\section*{Edge diffusion raises the exponent in narrow gates}

A gate strip of width $W$ covers an interface where stress breaks hydrogen-passivated bonds. The released atomic hydrogen diffuses away from the strip, both straight outward and sideways past its two edges. This guide derives how the sideways part changes the growth of the broken-bond density $N(t)$. At each \textbf{Predict} prompt, stop and write down your answer before reading on.

\subsection*{1. Premises and conventions}

The interface lies in the plane $z=0$, and hydrogen moves in the half-space $z>0$. The strip occupies $-W/2<x<W/2$ and is so long in the third direction that nothing depends on that coordinate. All hydrogen totals are therefore taken per unit length of strip. The density $N$ counts broken bonds per unit area, and $n$ counts hydrogen atoms per unit volume.

\begin{enumerate}
\item Before stress, $N=0$ and there is no mobile hydrogen. Each broken bond releases one H atom. The atoms neither pair up nor leave the half-space, and they are captured by broken bonds alone.
\item $N$ and the hydrogen concentration $n_i$ at the interface are uniform across the strip. With $N_0$ the initial density of passivated bonds,
\begin{equation}
\frac{dN}{dt}=k_f(N_0-N)-k_rN n_i .
\label{eq:rate}
\end{equation}
The constants $k_f$ and $k_r$ do not change during stress.
\item Few bonds are broken, $N\ll N_0$, and the reaction is close to balance, $dN/dt\ll k_fN_0$.
\item Above the strip, the concentration falls linearly from $n_i$ at $z=0$ to zero at the front $z=L$. Beyond each edge it falls linearly with the distance $r$ from that edge, inside a quarter circle of radius $L$.
\item The front advances as $L=2\sqrt{Dt}$, with a constant diffusion coefficient $D$.
\end{enumerate}

Premises 4 and 5 replace a solution of the diffusion equation. The result below belongs to this profile model.

\subsection*{2. The reaction fixes a product}

\textbf{Predict.} If $N$ doubles, what must happen to $n_i$ to keep the reaction in balance?

By premise 3, drop $dN/dt$ and replace $N_0-N$ by $N_0$ in \eqref{eq:rate}. This gives
\begin{equation}
N n_i=A,\qquad A=\frac{k_fN_0}{k_r}.
\label{eq:balance}
\end{equation}
The product is constant, so $n_i$ must halve. A second relation between $N$ and $n_i$ will determine both, and conservation of hydrogen supplies it.

\subsection*{3. Count the hydrogen above the strip}

Premise 4 gives the central profile
\begin{equation}
n(z)=n_i\left(1-\frac{z}{L}\right),\qquad 0<z<L .
\end{equation}
Per unit length of strip, the central region holds
\begin{equation}
H_c=W\int_0^L n_i\left(1-\frac{z}{L}\right)dz
=W n_i\left(L-\frac{L}{2}\right)=\frac{n_iWL}{2}.
\label{eq:centre}
\end{equation}

\subsection*{4. Count the hydrogen beyond the edges}

\textbf{Predict.} Will the content of one quarter circle scale as $L$ or as $L^2$?

Beyond an edge the profile is
\begin{equation}
n(r)=n_i\left(1-\frac{r}{L}\right),\qquad 0<r<L .
\end{equation}
It joins the central profile continuously, because $r=z$ on the line directly above the edge. It also sends no flux through the plane outside the strip: there $\partial n/\partial z=-(n_i/L)(z/r)$, which vanishes at $z=0$ for $r>0$.

A quarter-circular shell of radius $r$ and thickness $dr$ has cross-sectional area $(\pi/2)r\,dr$. One edge therefore holds
\begin{equation}
H_e=\frac{\pi}{2}\int_0^L n_i\left(1-\frac{r}{L}\right)r\,dr
=\frac{\pi n_i}{2}\left(\frac{L^2}{2}-\frac{L^2}{3}\right)
=\frac{\pi n_iL^2}{12}.
\label{eq:edge}
\end{equation}
The scaling is $L^2$, since this region widens in two directions as the front advances.

\subsection*{5. Close the balance}

The strip has two edges. Every released atom is in one of the three regions, so
\begin{equation}
NW=H_c+2H_e=\frac{n_iWL}{2}+\frac{\pi n_iL^2}{6}.
\label{eq:conservation}
\end{equation}
Divide by $W$ and take out the factor $n_iL/2$:
\begin{equation}
N=n_i\frac{L}{2}(1+y),\qquad y=\frac{\pi L}{3W}.
\label{eq:storage}
\end{equation}
The number $y$ is the ratio of edge hydrogen to central hydrogen, $2H_e/H_c$.

\textbf{Predict.} Which quantity should now be eliminated, and what power of $N$ will appear?

Insert $n_i=A/N$ from \eqref{eq:balance} and multiply by $N$:
\begin{equation}
\boxed{N^2=\frac{k_fN_0}{k_r}\,\frac{L}{2}\,(1+y)}
\label{eq:result}
\end{equation}
At equal $L$ and $A$, the edges raise $N$ by the factor $\sqrt{1+y}$ over the value without edge diffusion. The additional volume lowers $n_i$ for a given $N$, which slows recapture and lets more bonds stay broken.

\subsection*{6. Find the local exponent}

Define the local exponent as the slope on logarithmic axes,
\begin{equation}
m=\frac{d\ln N}{d\ln t}.
\end{equation}

\textbf{Predict.} What is $m$ when the edge term is absent? What is it when the edge term dominates?

Take the logarithm of \eqref{eq:result}:
\begin{equation}
\ln N=\frac12\left[\ln\frac{A}{2}+\ln L+\ln(1+y)\right].
\end{equation}
The first term is constant. Since $L\propto t^{1/2}$, the second has the derivative $d\ln L/d\ln t=1/2$. At fixed $W$, $y$ is proportional to $L$, so $dy/d\ln t=y/2$ and
\begin{equation}
\frac{d\ln(1+y)}{d\ln t}=\frac{1}{1+y}\,\frac{dy}{d\ln t}=\frac{y}{2(1+y)}.
\end{equation}
Adding the contributions gives
\begin{equation}
\boxed{m=\frac12\left[\frac12+\frac{y}{2(1+y)}\right]=\frac{1+2y}{4(1+y)}}
\label{eq:exponent}
\end{equation}

Now check your two predictions. For $y\to0$, \eqref{eq:result} becomes $N^2=AL/2$, so $N\propto L^{1/2}\propto t^{1/4}$. For $y\to\infty$ it approaches
\begin{equation}
N^2\to\frac{\pi A L^2}{6W},
\end{equation}
so $N\propto L\propto t^{1/2}$. Equation \eqref{eq:exponent} gives the same limits, $1/4$ and $1/2$.

\textbf{Predict.} Can $m$ pass through a maximum between these limits?

Differentiate \eqref{eq:exponent} by the quotient rule:
\begin{equation}
\frac{dm}{dy}=\frac{2(1+y)-(1+2y)}{4(1+y)^2}=\frac{1}{4(1+y)^2}>0 .
\end{equation}
There is no maximum: $m$ rises steadily with $y$. At a given time and $D$, a narrower strip has a larger $y$ and hence a larger exponent. The midpoint $m=3/8$ is reached at $y=1$, where the edges hold as much hydrogen as the centre. Setting $L=3W/\pi$ in $L=2\sqrt{Dt}$ gives the corresponding time
\begin{equation}
t_1=\frac{9W^2}{4\pi^2D}.
\label{eq:midtime}
\end{equation}

One premise restricts the early times. As $t\to0$, $N\propto t^{1/4}$ makes $dN/dt=mN/t$ grow without bound, which contradicts $dN/dt\ll k_fN_0$. The result therefore applies after the initial reaction transient, while $N\ll N_0$ still holds.

\subsection*{7. Numerical illustration: a narrow strip with a long front}

Take a model strip with $W$ = 100 nm, stressed at 150 $^\circ$C, or 423.15 K, for 10000 s. Let the diffusion coefficient follow $D=D_0\exp[-E_a/(k_BT)]$, with assumed values $D_0$ = 10⁻⁷ cm$^2$/s and $E_a$ = 0.5 eV. For the reaction, assume $N_0$ = 5 × 10¹² cm$^{-2}$, $k_f$ = 0.001 s$^{-1}$ and $k_r$ = 10⁻¹⁶ cm$^3$/s.

\textbf{Predict.} Before computing, decide whether $m$ will lie nearer to $1/4$ or to $1/2$ if the front is several strip widths long.

The diffusion coefficient is 11.1 nm$^2$/s, and the front has reached
\begin{equation}
L=2\sqrt{Dt},
\end{equation}
which is 666 nm. The edge-to-centre ratio is then $y$ = 6.97. Equation \eqref{eq:exponent} gives the local exponent $m$ = 0.469, nearer to $1/2$ than to $1/4$. By \eqref{eq:midtime}, the midpoint exponent $3/8$ was passed at $t_1$ = 206 s.

Equation \eqref{eq:result} gives $N$ = 1.15 × 10¹¹ cm$^{-2}$, which is 2.82 times the value without edge diffusion at the same $L$.

Finally, test premise 3 with these numbers. The broken fraction is $N/N_0$ = 0.023, and the rate ratio is $(dN/dt)/(k_fN_0)$ = 0.0011. Both are much smaller than 1, so the two approximations made in \eqref{eq:rate} are consistent with the computed state. These values describe the model strip with its assumed parameters.

The plot below shows the local exponent $m$ against stress time for three strip widths, with the temperature held at 150 $^\circ$C and hence $D$ at 11.1 nm$^2$/s. Each curve rises steadily, and at any given time the narrower strip has the larger exponent. The wider the strip, the later its curve crosses the midpoint $m=3/8$, as \eqref{eq:midtime} requires.

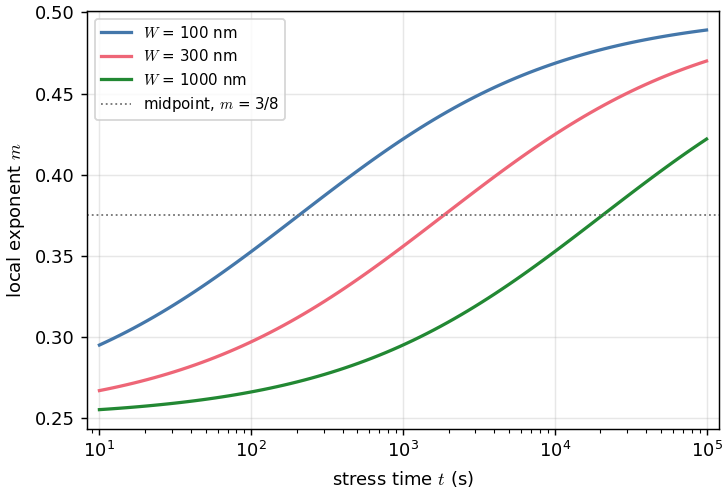

